# How the field at a gate-wrapped silicon corner responds

## Setting and question

I take the edge where the top of a silicon active area meets the sidewall of its isolation trench, with the gate wrapped around both faces. In cross-section the silicon fills the quadrant $x>0$, $y>0$, and nothing varies along the edge. My premises are:

- The corner is sharp.
- The acceptors are smeared to a uniform density $N$.
- The depleted region holds no mobile carriers and ends abruptly on neutral silicon.
- Both walls are at one potential $\psi_s>0$, measured from the neutral silicon.

I use SI units, with elementary charge $q>0$ and silicon permittivity $\varepsilon_s$. In the depleted region the potential $\psi$ and the drop from the wall, $u=\psi_s-\psi$, obey

$$\nabla^2\psi=g,\qquad \nabla^2u=-g,\qquad g=\frac{qN}{\varepsilon_s}.$$

On the depletion edge $\psi$ and its gradient vanish. Far from the corner the wall $y=0$ is a flat face with $\psi=g(W-y)^2/2$, so the depletion width and the surface field are

$$W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}},\qquad F_\infty=gW.$$

I write $F(s)$ for the normal field on a wall at distance $s$ from the apex, positive when it points into the silicon. On $y=0$ it equals $\partial u/\partial y$. By Gauss's law the gate charge per unit wall area is $\varepsilon_sF(s)$.

**Question.** At a fixed point near the apex, in which direction and by how much does $F$ move if I (1) quadruple the doping, (2) cut the band bending to a quarter, (3) close the corner into a square wire, or (4) sharpen the corners of that wire to $\pi/3$?

## The law near the apex

I use polar coordinates $r,\theta$, with the walls at $\theta=0$ and $\theta=\pi/2$, and put $z=x+iy$. The function $-gy^2/2$ solves the equation for $u$ and vanishes on the first wall, but leaves $-gr^2/2$ on the second. The harmonic function

$$\operatorname{Im}(z^2\ln z)=r^2(\sin2\theta\,\ln r+\theta\cos2\theta)$$

is zero on the first wall and $-\pi r^2/2$ on the second. Adding it with coefficient $-g/\pi$ therefore satisfies both wall conditions.

What remains of $u$ is bounded, harmonic and zero on both walls. By reflection in the walls it is a series in $r^{2n}\sin2n\theta$ with $n\ge1$. I absorb the term $n=1$ into a length $s_0$:

$$u=-\frac{g}{\pi}r^2\left[\sin2\theta\left(\ln\frac{r}{s_0}-\frac12\right)+\theta\cos2\theta\right]-\frac{g}{2}r^2\sin^2\theta+O(r^4).$$

Taking $r^{-1}\partial u/\partial\theta$ at $\theta=0$ gives

$$F(s)=\frac{2qN}{\pi\varepsilon_s}\,s\ln\frac{s_0}{s}+O(s^3).\tag{1}$$

The second wall gives the same leading term. The field vanishes at the apex. Its prefactor is set by the local charge density, while the wall potential and the distant geometry enter the leading term through $s_0$ alone. To predict responses I need $s_0$.

## Fixing the length in the logarithm

For any analytic function $\Phi(z)$, the Cauchy–Riemann equations show that

$$\frac{\partial\psi}{\partial y}+i\frac{\partial\psi}{\partial x}=g\,(y-\Phi)$$

defines a potential with $\nabla^2\psi=g$. An equipotential wall at $y=0$ requires real $\Phi$, and there $F=g\Phi$. An equipotential wall at $x=0$ requires $\operatorname{Re}\Phi=y$. The depletion edge requires $\Phi=y$.

Let $K(m)=\int_0^{\pi/2}(1-m\sin^2t)^{-1/2}dt$ be the complete elliptic integral with parameter $m$. For $m$ in the upper half-plane, with principal branches, I try

$$z=\frac{2W}{\pi}\sqrt m\,K(m),\qquad \Phi=\frac{2W}{\pi}\sqrt m\,K(1-m).$$

The reciprocal-modulus and imaginary-modulus transformations read, for $p>1$,

$$\sqrt p\,K(p\pm i0)=K(1/p)\pm iK(1-1/p),\qquad \sqrt p\,K(1-p)=K(1-1/p).$$

They give these values on the real axis, in units of $2W/\pi$:

| Stretch | $z$ | $\Phi$ | Boundary |
|---|---|---|---|
| $m<0$, $\mu=m/(m-1)$ | $i\sqrt\mu\,K(\mu)$ | $\sqrt\mu\,[K(\mu)+iK(1-\mu)]$ | wall $x=0$ |
| $0<m<1$ | $\sqrt m\,K(m)$ | $\sqrt m\,K(1-m)$ | wall $y=0$ |
| $m>1$, $\mu=1/m$ | $K(\mu)+iK(1-\mu)$ | $K(1-\mu)$ | depletion edge |

All three conditions hold. The real axis traces the boundary of an L-shaped region once, so the half-plane maps conformally onto that region. Since $K(\mu)$ rises from $K(0)=\pi/2$, the depletion edge lies in $x,y>W$ and approaches the distance $W$ from each wall far from the corner. The wall potential is therefore $gW^2/2=\psi_s$, as required.

Along the whole wall $y=0$ I now have

$$s=\frac{2W}{\pi}\sqrt m\,K(m),\qquad F=\frac{2gW}{\pi}\sqrt m\,K(1-m),\qquad 0<m<1.\tag{2}$$

For small $m$, $s\simeq W\sqrt m$ and $K(1-m)\simeq\ln(4/\sqrt m)$. Equation (2) then reduces to (1) with

$$s_0=4W.\tag{3}$$

## Missing charge and turn-on

Compared with two flat faces, the corner lacks a gate charge per unit edge length of

$$\Delta Q=2\varepsilon_s\int_0^\infty(F_\infty-F)\,ds=2qN\int_0^\infty(W-\Phi)\,ds.$$

Legendre's relation for the elliptic integrals gives $\Phi\,ds-s\,d\Phi=W^2dm/[\pi(1-m)]$ along the wall. Adding $d(s\Phi)$ and integrating from the apex,

$$2\int_0^s\Phi\,ds'=s\Phi-\frac{W^2}{\pi}\ln(1-m).$$

As $m\to1$, $\Phi\to W$ and $s\simeq(W/\pi)\ln[16/(1-m)]$. The right side approaches $2Ws-(4\ln2/\pi)W^2$, so

$$\Delta Q=\frac{4\ln2}{\pi}\,qNW^2=\frac{8\ln2}{\pi}\,\varepsilon_s\psi_s.\tag{4}$$

To connect this with turn-on, I represent the gate oxide by a local capacitance $C_{ox}$ per unit area. With gate voltage $V_G$ and flat-band voltage $V_{FB}$, each wall point obeys $V_G-V_{FB}=\psi+\varepsilon_sF/C_{ox}$. Equipotential walls are the limit of large $C_{ox}$.

To first order in $1/C_{ox}$, bringing a point $s>0$ to a prescribed potential $\psi_s$ takes the extra voltage $\varepsilon_sF(s)/C_{ox}$, with $F$ from (2). This first-order delay is $qNW/C_{ox}$ on a flat face and tends to zero at the apex. The space charge in the corner is still $-qN$ per unit volume. What disappears there is the depletion charge imaged on each unit area of gate.

## Reference case

I take a doping of 10¹⁸ cm⁻³, a band bending of 0.8 V and a probe point 4 nm from the apex. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute).

Then $W$ is 32.2 nm, $s_0$ is 129 nm and $F_\infty$ is 497 kV/cm. The logarithm that controls the responses,

$$L=\ln\frac{4W}{s},$$

equals 3.47. Solving the first of equations (2) gives $m$ = 0.0153, and the second gives a field of 137 kV/cm. The leading term of (1) agrees with this to better than one part in a thousand. The probe point carries the fraction 0.275 of the flat-face charge per area, and hence that fraction of the first-order delay. The missing charge $\Delta Q$ is 0.913 elementary charges per nanometre of edge.

## Change 1: four times the doping, at fixed band bending

**Reasoning.** The prefactor in (1) grows as $N$, while $s_0$ shrinks as $N^{-1/2}$ inside the logarithm. To leading order,

$$\frac{\partial\ln F}{\partial\ln N}=1-\frac{1}{2L}.$$

The flat face has the exponent $1/2$. Since $L>1$ here, I expect the corner field to rise, and by a larger factor than the flat-face field. Quadrupling $N$ halves $W$ and lowers $L$ by $\ln2$. The predicted factor is $4(1-\ln2/L)$ = 3.20, against 2 on the flat face.

**Calculation.** The new width is 16.1 nm, and (2) gives $m$ = 0.0600 and a field of 438 kV/cm. The factor is 3.20.

The probe point now carries the fraction 0.440 of the flat-face charge per area, so its relative advantage has shrunk. The first-order lead of the apex over the flat face, $qNW/C_{ox}$, has doubled. By (2) the stretch of wall with a reduced field scales with $W$ and has halved. These two factors cancel in $\Delta Q$, which by (4) is independent of doping.

## Change 2: a quarter of the band bending, at fixed doping

**Reasoning.** The prefactor in (1) does not contain $\psi_s$. The whole leading response comes from $s_0\propto\psi_s^{1/2}$:

$$\frac{\partial\ln F}{\partial\ln\psi_s}=\frac{1}{2L}.$$

I expect the field to fall, but proportionally less than on the flat face, where the exponent is again $1/2$. The width halves, so the predicted factor is $1-\ln2/L$ = 0.800, against $1/2$ on the flat face.

**Calculation.** At 0.200 V the width is 16.1 nm, as in change 1, so $m$ takes the same value as there. Equation (2) gives 109 kV/cm, a factor of 0.800. By (4) the missing charge falls to a quarter, 0.228 elementary charges per nanometre.

Changes 1 and 2 produce the same depletion edge and the same profile $F/F_\infty$. Their fields differ by the factor 4 in $g$.

## Change 3: closing the corner into a square wire

I keep the reference doping and wall potential and add gated walls at $x=a$ and $y=a$, with a side $a$ of 20 nm. By the maximum principle $u$ lies below the slab solution $gx(a-x)/2$, whose peak is $ga^2/8$. This peak is below $\psi_s$ when $a<2W$, so the wire is fully depleted.

**Reasoning.** Here $a<W$, so the square lies inside the depleted region of the reference case. The reference $u$ minus the wire's $u$ is harmonic in the square, zero on the two shared walls and positive on the other two. The wire therefore has the lower wall field.

The problem for $u/g$ now contains the single length $a$, so $s_0$ is a pure number times $a$. Setting that number to 1 as an estimate, I predict the factor $\ln(a/s)/L$ = 0.464.

**Calculation.** I subtract from the slab solution the harmonic series that cancels it on $y=0$ and $y=a$:

$$u=\frac g2x(a-x)-\frac{4ga^2}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{\sin(n\pi x/a)}{n^3}\,\frac{\cosh[n\pi(y/a-1/2)]}{\cosh(n\pi/2)}.$$

With $\varphi=\pi s/a$, the field on $y=0$ is

$$F=\frac{4ga}{\pi^2}\sum_{n\ \mathrm{odd}}\tanh\frac{n\pi}{2}\,\frac{\sin n\varphi}{n^2}.\tag{5}$$

To sum it I use $\tanh(n\pi/2)=1-2/(e^{n\pi}+1)$ and

$$\sum_{n\ \mathrm{odd}}\frac{\sin n\varphi}{n^2}=-\frac12\int_0^\varphi\ln\tan\frac t2\,dt=\frac\varphi2\left(1+\ln\frac2\varphi\right)+O(\varphi^3).$$

For small $s$ this reproduces (1), with the same prefactor and

$$s_0=\frac{2a}{\pi}\exp\left[1-4\sum_{n\ \mathrm{odd}}\frac{1}{n\,(e^{n\pi}+1)}\right].\tag{6}$$

Equation (5) gives 78.4 kV/cm, a factor of 0.574 relative to the reference. My estimate had the right sign but overstated the drop, because (6) makes $s_0/a$ equal to 1.47 instead of 1. With this $s_0$, the leading term of (1) matches (5) to better than one part in a thousand.

Equation (5) is proportional to $N$ and does not contain $\psi_s$. The condition $a<2W$ survives both earlier changes. Applied to the wire, change 1 therefore multiplies the field by 4, and change 2 leaves it unchanged.

## Change 4: sharpening the corners of the wire

I replace the square by an equilateral triangle of the same side $a$, again gated on every wall.

**Reasoning.** The triangle fits inside the square with one side shared. The comparison argument of change 3 shows that it is fully depleted and has the lower field on that side.

For the size, I take a wedge of opening $\alpha<\pi/2$. Both wall conditions are now met without a logarithm by

$$u=\frac{gr^2}{4}\left[\frac{\cos(2\theta-\alpha)}{\cos\alpha}-1\right],\qquad F=\frac{gs}{2}\tan\alpha.$$

The lowest harmonic addition, $r^{\pi/\alpha}\sin(\pi\theta/\alpha)$, contributes a field proportional to $s^{\pi/\alpha-1}$, which is of higher order in $s$. At $\alpha=\pi/2$ the two powers coincide and $\tan\alpha$ diverges; this is the case in which (1) takes over.

For $\alpha=\pi/3$ the leading field is $\sqrt3\,gs/2$. Dividing by (1), I predict the factor $\sqrt3\,\pi/[4\ln(s_0/s)]$ = 0.683 relative to the square, with $s_0$ from (6).

**Calculation.** The product of the distances to the three sides vanishes on every wall and has a constant Laplacian. Normalised to $\nabla^2u=-g$, it gives

$$u=\frac{g\,y\,(\sqrt3\,x-y)\,[\sqrt3\,(a-x)-y]}{2\sqrt3\,a},\qquad F=\frac{\sqrt3}{2}\,gs\left(1-\frac sa\right).$$

The field is 42.9 kV/cm, a factor of 0.546 relative to the square. My prediction understated the drop because it omitted the factor $1-s/a$ = 0.800. That factor supplies the $s^2$ term which the harmonic addition allows at $\alpha=\pi/3$.

## Collected responses

| Change | Compared with | Factor by reasoning | Factor by calculation | New field (kV/cm) |
|---|---|---|---|---|
| Doping times 4 | reference | 3.20 | 3.20 | 438 |
| Band bending divided by 4 | reference | 0.800 | 0.800 | 109 |
| Square wire | reference | 0.464 | 0.574 | 78.4 |
| Triangular wire | square wire | 0.683 | 0.546 | 42.9 |

At the open corner, doping acts on both the prefactor and the logarithm of (1), while band bending acts through the logarithm. In the fully depleted square wire, doping acts on the prefactor alone, size acts through the logarithm, and band bending drops out. An acute angle removes the logarithm. In all four cases the wall field, and with it the first-order turn-on delay, tends to zero at the apex.

The wall field $F(s)$ from the full solutions is plotted against the distance from the apex for the reference corner, with $N$ = 10¹⁸ cm⁻³ and $\psi_s$ = 0.8 V, and for the four changes, out to the middle of a wire side of length $a$ = 20 nm. All five curves rise from zero and keep, over this range, the order they have at the probe point, $s$ = 4 nm. The fields in the two wires level off at the middle of the side, while those at the open corner are still climbing toward their flat-face values.

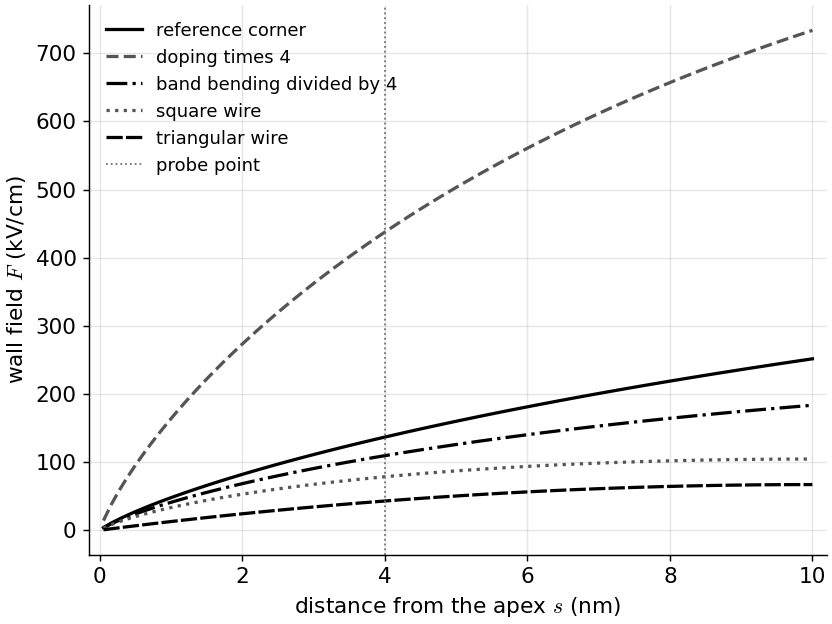

